\section*{Question: where does a voltage gap come from when no current flows?}

I am modelling a Li$_4$Ti$_5$O$_{12}$ electrode as a very large number of small particles that all sit at one common potential. I cycle the model ever more slowly and want it to reproduce a gap of 4 mV between the charge and discharge plateaus at 300 K, a reading I picked as an example. Resistance cannot cause this gap, because the current goes to zero. I was told that particles with a non-monotonic chemical potential switch one by one at their spinodal points, and that for a regular solution this gives
\begin{equation}
\Delta V=\frac{2}{e}\left[Ws-kT\ln\frac{1+s}{1-s}\right],\qquad s=\sqrt{1-\frac{2kT}{W}} .
\end{equation}
Why do the plateaus sit at the spinodal points, why are they flat, and can the formula be reached in two separate ways? What would my few millivolts say about $W$?

\section*{Answer}

The gap survives because a particle can rest in a local minimum of its free energy, and slow cycling leaves it there until that minimum disappears. The minimum disappears at different potentials on filling and on emptying. I derive this first at controlled charge, from the free energy of the whole electrode, and then at controlled potential, from the hopping rates of one particle.

\subsection*{Model and conventions}

Let $x$ be the filled fraction of the insertion sites in a particle, uniform throughout that particle. With $W>0$ for attraction between inserted lithium atoms, the regular-solution free energy per site is
\begin{equation}
g(x)=\mu_0x+Wx(1-x)+kT\left[x\ln x+(1-x)\ln(1-x)\right],
\end{equation}
and its derivative is the chemical potential of lithium, ion plus electron:
\begin{equation}
\mu(x)=\mu_0+W(1-2x)+kT\ln\frac{x}{1-x}.
\end{equation}
All particles exchange lithium with one another through the electrolyte and the conductor, so at rest they share one value $M$ of the chemical potential. Against a lithium reference electrode of fixed chemical potential $\mu_{\rm ref}$, the voltage is
\begin{equation}
V=\frac{\mu_{\rm ref}-M}{e}.
\end{equation}
I call insertion into the titanate ``discharge'' and extraction ``charge''. A high $M$ is a low $V$, so the discharge plateau is the lower one if insertion needs the higher $M$.

I take $W>2kT$ throughout. Then $\mu(x)$ rises, falls and rises again. I call the first rising branch poor, the last one rich, and the part between them the falling branch.

\subsection*{Route 1: free energy at controlled charge}

\textbf{Which states can rest.} Take $N$ identical particles of equal size. At a given charge the sum of the $x_i$ is fixed, and a resting state is a local minimum of $\sum_i g(x_i)$ under that constraint. The first-order condition is $\mu(x_i)=M$ for every $i$. The second-order condition depends on the slopes $\lambda_i=\mu'(x_i)$.

If all slopes are positive, every small exchange of lithium raises the free energy, and the state is stable.

Suppose instead that two particles share the same filling $x$ on the falling branch. Moving a small amount $\xi$ from one to the other changes the free energy per site by
\begin{equation}
g(x+\xi)+g(x-\xi)-2g(x)=\mu'(x)\,\xi^2+O(\xi^4)<0 .
\end{equation}
The state is unstable. Two particles on the falling branch at the same $M$ have the same filling, because $\mu$ is strictly monotonic there, so at most one particle can rest on that branch.

For that one particle, with slope $\lambda_{\rm f}<0$, add $\xi$ to it and take $\xi$ from the others in the cheapest way. Minimising $\frac12\sum\lambda_i\xi_i^2$ at fixed $\sum\xi_i=\xi$ gives $\xi_i\propto1/\lambda_i$, and the total change is
\begin{equation}
\frac{\xi^2}{2}\left[\lambda_{\rm f}+\frac1S\right],\qquad S=\sum_{i\neq {\rm f}}\frac{1}{\lambda_i}.
\end{equation}
Let $\Lambda$ be the largest slope on the rising branches within the range of $M$ where both exist. Then $S\ge(N-1)/\Lambda$, and stability requires $|\lambda_{\rm f}|\le\Lambda/(N-1)$. For $N\to\infty$ this confines the particle to a vanishing neighbourhood of the points where $\mu'=0$. In that limit every resting particle is on the poor branch, on the rich branch, or at a spinodal point.

\textbf{Where the poor branch ends.} The spinodal points follow from
\begin{equation}
\mu'(x)=-2W+\frac{kT}{x(1-x)}=0
\quad\Longrightarrow\quad x_\mp=\frac{1\mp s}{2},
\end{equation}
with $s=\sqrt{1-2kT/W}$. The poor branch ends at $x_-$, where $\mu$ has its local maximum
\begin{equation}
M_+=\mu(x_-)=\mu_0+Ws-kT\ln\frac{1+s}{1-s}.
\end{equation}

\textbf{Why particles switch in sequence.} Start with all particles poor and insert lithium slowly. They fill together until $M=M_+$. More generally, let $p$ particles be poor and $r=N-p$ rich. Both branches rise, so $M$ increases with charge until the poor particles reach $x_-$. The rich ones are then at the filling $X$ defined by $\mu(X)=M_+$ on the rich branch. This arrangement holds at most the charge $px_-+rX$. When more is inserted, a poor particle has to leave its branch.

Let one particle cross. It draws lithium from all the others, which settle at a slightly lower chemical potential $M_+-\delta$. Write the new fillings as $x_--a$ for the $p-1$ poor particles and $X-b$ for the $r+1$ rich ones. The total charge is unchanged during the crossing, so
\begin{equation}
X-x_-=(p-1)\,a+(r+1)\,b .
\end{equation}
All particles are again on rising branches. The electrode is stable, and the next crossing has to wait for more charge. This is the one-by-one switching.

\textbf{Why the plateau is flat.} The numbers $p-1$ and $r+1$ add up to $N$, so at least one of them is $N/2$ or more. Both terms on the right are non-negative. Therefore
\begin{equation}
a\le\frac{2(X-x_-)}{N}\quad\text{or}\quad b\le\frac{2(X-x_-)}{N}.
\end{equation}
The drop obeys $\delta=M_+-\mu(x_--a)$ while poor particles remain, and $\delta=M_+-\mu(X-b)$ for the rich ones. Since $\mu$ is continuous, either bound forces $\delta\to0$ as $N\to\infty$, whatever fraction has already switched. Between crossings $M$ stays between $M_+-\delta$ and $M_+$, so the sawtooth becomes a flat line at $M_+$. It extends from the mean filling $x_-$ to the mean filling $X$.

\textbf{The way back.} The chemical potential has the symmetry
\begin{equation}
\mu(1-x)-\mu_0=-\left[\mu(x)-\mu_0\right].
\end{equation}
Extraction is therefore the mirror image of insertion. Rich particles stay rich until $x_+$, where $\mu$ has its local minimum $M_-=2\mu_0-M_+$, and the charge plateau lies there. With $V=(\mu_{\rm ref}-M)/e$,
\begin{equation}
\Delta V=V_{\rm charge}-V_{\rm discharge}=\frac{M_+-M_-}{e}
=\frac2e\left[Ws-kT\ln\frac{1+s}{1-s}\right].
\end{equation}

\subsection*{Route 2: hopping rates at controlled potential}

This route uses neither the free energy of the electrode nor a charge constraint. A potentiostat sets $M$, and each particle responds to it separately.

\textbf{Rate equation.} Put $y=2x-1$ and $\eta=M-\mu_0$. In the mean field of its neighbours, a lithium atom has the site energy $\mu_0-Wy$. Let an empty site fill at the rate $\nu e^{v}$ and a full site empty at the rate $\nu e^{-v}$, with
\begin{equation}
v=\frac{\eta+Wy}{2kT}.
\end{equation}
The ratio of the two rates is $e^{(M-\mu_0+Wy)/kT}$, as detailed balance requires. The empty fraction is $(1-y)/2$ and the full fraction $(1+y)/2$, so
\begin{equation}
\frac{dy}{dt}=\nu\left[(1-y)e^{v}-(1+y)e^{-v}\right]
=2\nu\cosh v\,\left(\tanh v-y\right).
\end{equation}
The filling is stationary where $y=\tanh v$, which can be solved for the driving force:
\begin{equation}
\eta_{\rm st}(y)=2kT\,\mathrm{artanh}\,y-Wy .
\end{equation}
Because $\tanh$ is increasing, $dy/dt$ is positive where $\eta>\eta_{\rm st}(y)$ and negative where $\eta<\eta_{\rm st}(y)$.

\textbf{The last resting state.} Start with a nearly empty particle and raise $\eta$ slowly. The particle follows the first rising part of $\eta_{\rm st}(y)$. A stationary state is lost where the line $y$ and the curve $\tanh v$ touch, that is, where their slopes agree:
\begin{equation}
\frac{W}{2kT}\,\frac{1}{\cosh^2v}=\frac{W}{2kT}\,(1-y^2)=1 .
\end{equation}
On the poor side this gives $y=-s$. Call the driving force at this point $\eta_+$. Once $\eta$ exceeds $\eta_+$, $dy/dt$ is positive all the way to the rich branch, and the particle fills.

\textbf{The threshold without evaluating the curve there.} The value $\eta_+$ can be found by following the touching point as the thermal energy changes. Treat $\tau=kT$ as a mathematical variable and keep $W$ fixed. At the touching point $\partial\eta_{\rm st}/\partial y=0$, so the shift of $y$ does not contribute to the total derivative:
\begin{equation}
\frac{d\eta_+}{d\tau}=\frac{\partial\eta_{\rm st}}{\partial\tau}\bigg|_{y=-s}
=-2\,\mathrm{artanh}\,s=-\ln\frac{1+s}{1-s}.
\end{equation}
At $\tau=W/2$ the two touching points merge at $y=0$, where $\eta_{\rm st}=0$. This fixes the constant of integration. With $\tau'=W(1-\sigma^2)/2$ and $d\tau'=-W\sigma\,d\sigma$,
\begin{equation}
\eta_+=\int_{kT}^{W/2}\ln\frac{1+\sigma}{1-\sigma}\,d\tau'
=W\int_0^s\sigma\ln\frac{1+\sigma}{1-\sigma}\,d\sigma .
\end{equation}
Integration by parts gives
\begin{equation}
\int_0^s\sigma\ln\frac{1+\sigma}{1-\sigma}\,d\sigma
=\frac{s^2}{2}\ln\frac{1+s}{1-s}-\int_0^s\frac{\sigma^2}{1-\sigma^2}\,d\sigma
=s-\frac{1-s^2}{2}\ln\frac{1+s}{1-s}.
\end{equation}
Since $W(1-s^2)/2=kT$,
\begin{equation}
\eta_+=Ws-kT\ln\frac{1+s}{1-s}.
\end{equation}

\textbf{From one particle to the electrode.} Give particle $i$ a slightly shifted reference energy $\mu_0+\delta_i$, with distinct shifts and $|\delta_i|\le\epsilon$. When $M$ rises slowly, particle $i$ fills at $M=\mu_0+\eta_++\delta_i$. The particles switch one by one in the order of their shifts, and all of them do so inside a voltage window of width $2\epsilon/e$. For $\epsilon\to0$ the voltage plotted against charge becomes flat at $\eta=\eta_+$.

The stationary curve is odd, $\eta_{\rm st}(-y)=-\eta_{\rm st}(y)$. On slow extraction the rich state is therefore lost at $\eta=-\eta_+$, and the same spread of shifts gives a flat plateau there. The two plateaus differ by
\begin{equation}
\Delta V=\frac{2\eta_+}{e}=\frac2e\left[Ws-kT\ln\frac{1+s}{1-s}\right],
\end{equation}
in agreement with Route 1.

\subsection*{What a few millivolts say about $W$}

Eliminate $W$ with $W/kT=2/(1-s^2)$. The gap in thermal units then depends on $s$ alone:
\begin{equation}
\frac{e\,\Delta V}{kT}=4\left[\frac{s}{1-s^2}-\mathrm{artanh}\,s\right].
\end{equation}
Its derivative, $8s^2/(1-s^2)^2$, is positive for $0<s<1$, so each gap belongs to one value of $s$ and hence to one $W$. For small $s$ the leading term is
\begin{equation}
\Delta V\simeq\frac{8kT}{3e}\,s^3 .
\end{equation}
The cube makes the gap start very gently as $W$ passes $2kT$.

For your 4 mV at 300 K, the full relation gives $s=$ 0.366 and $W=$ 2.31 $kT$, or 59.7 meV. In comparison, an assumed $W=$ 4 $kT$ would give 55.1 mV. Within this model, your small gap therefore means an attraction not far above the threshold $2kT$.

The same $W$ fixes the extent of the plateaus. The discharge plateau runs from a mean filling of 0.317 to 0.836, and the charge plateau runs back from 0.683 to 0.164. Outside these ranges all particles fill or empty together.

Where do the two plateaus lie on the voltage curve of a single particle? The curve is drawn for 300 K and $W=$ 2.31 $kT$, with the voltage measured from the middle of the gap. The discharge plateau touches its local minimum and the charge plateau its local maximum, which are the two spinodal points, and each plateau ends where its line meets the curve again on the opposite outer branch.

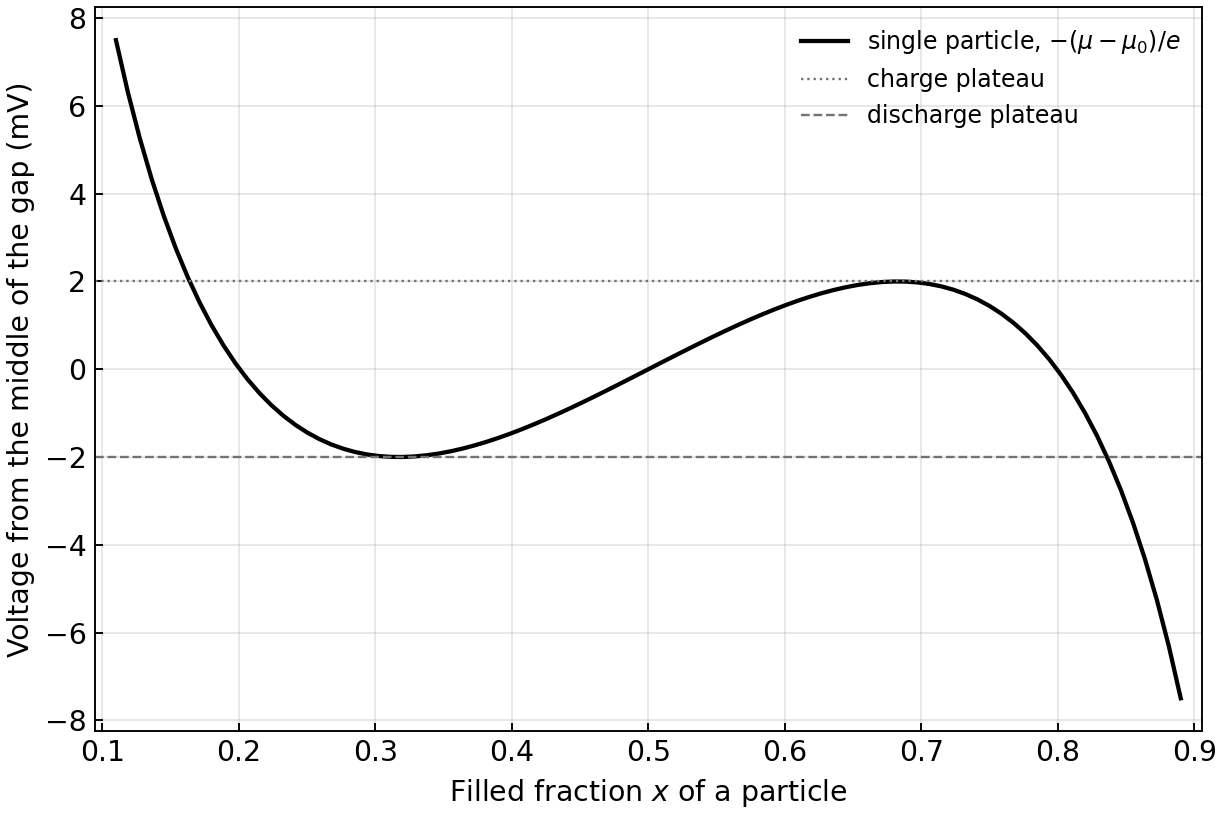

You can also check the flatness for a finite electrode. Take an assumed 1000 particles, half of them already switched, and solve the charge balance of Route 1 for the next crossing. The voltage changes by 1.09 × 10⁻⁴ mV, which is less than a thousandth of the gap.

If $W$ does not vary with temperature, the model makes a prediction you can test in your simulation. At 320 K the gap shrinks to 1.69 mV, and it closes at $T_{\rm c}=W/2k=$ 346 K.

These numbers describe the regular-solution model fitted to your chosen reading. They are not measured properties of Li$_4$Ti$_5$O$_{12}$.

\subsection*{What each route assumes}

\textbf{Both routes} assume the following.
\begin{itemize}
\item Each particle has a uniform filling and follows the regular-solution $\mu(x)$ with $W>2kT$. If a particle could split into two phases at no interfacial cost, the convex hull of $g$ would replace $g$. Its slope never falls, so there would be no spinodal switching and no gap from this mechanism.
\item Cycling is slow compared with relaxation along a branch, but fast compared with thermally activated escape from a local minimum. ``Zero current'' means this intermediate limit. If activated escape had time to act, particles would leave the minimum before it vanished.
\item Lithium moves between particles without a lasting difference in potential.
\end{itemize}

\textbf{Route 1} also assumes controlled total charge, identical particles of equal size, and $N\to\infty$. It takes one particle to cross at a time, so that small disturbances break the tie between equals. It needs no rate law beyond relaxation to a neighbouring local minimum. Its flat plateau comes from the large number of particles.

\textbf{Route 2} also assumes controlled potential, mean-field hopping rates that obey detailed balance, and a small spread of reference energies that is taken to zero at the end. It does not need particles of equal size, because each responds to $M$ alone. Its flat plateau comes from the narrow spread of thresholds.

The two routes thus explain the order of switching differently: by the exchange of lithium in the first, and by the spread of thresholds in the second. They share the shape of $\mu(x)$ and the survival of local minima, and these two premises produce the gap.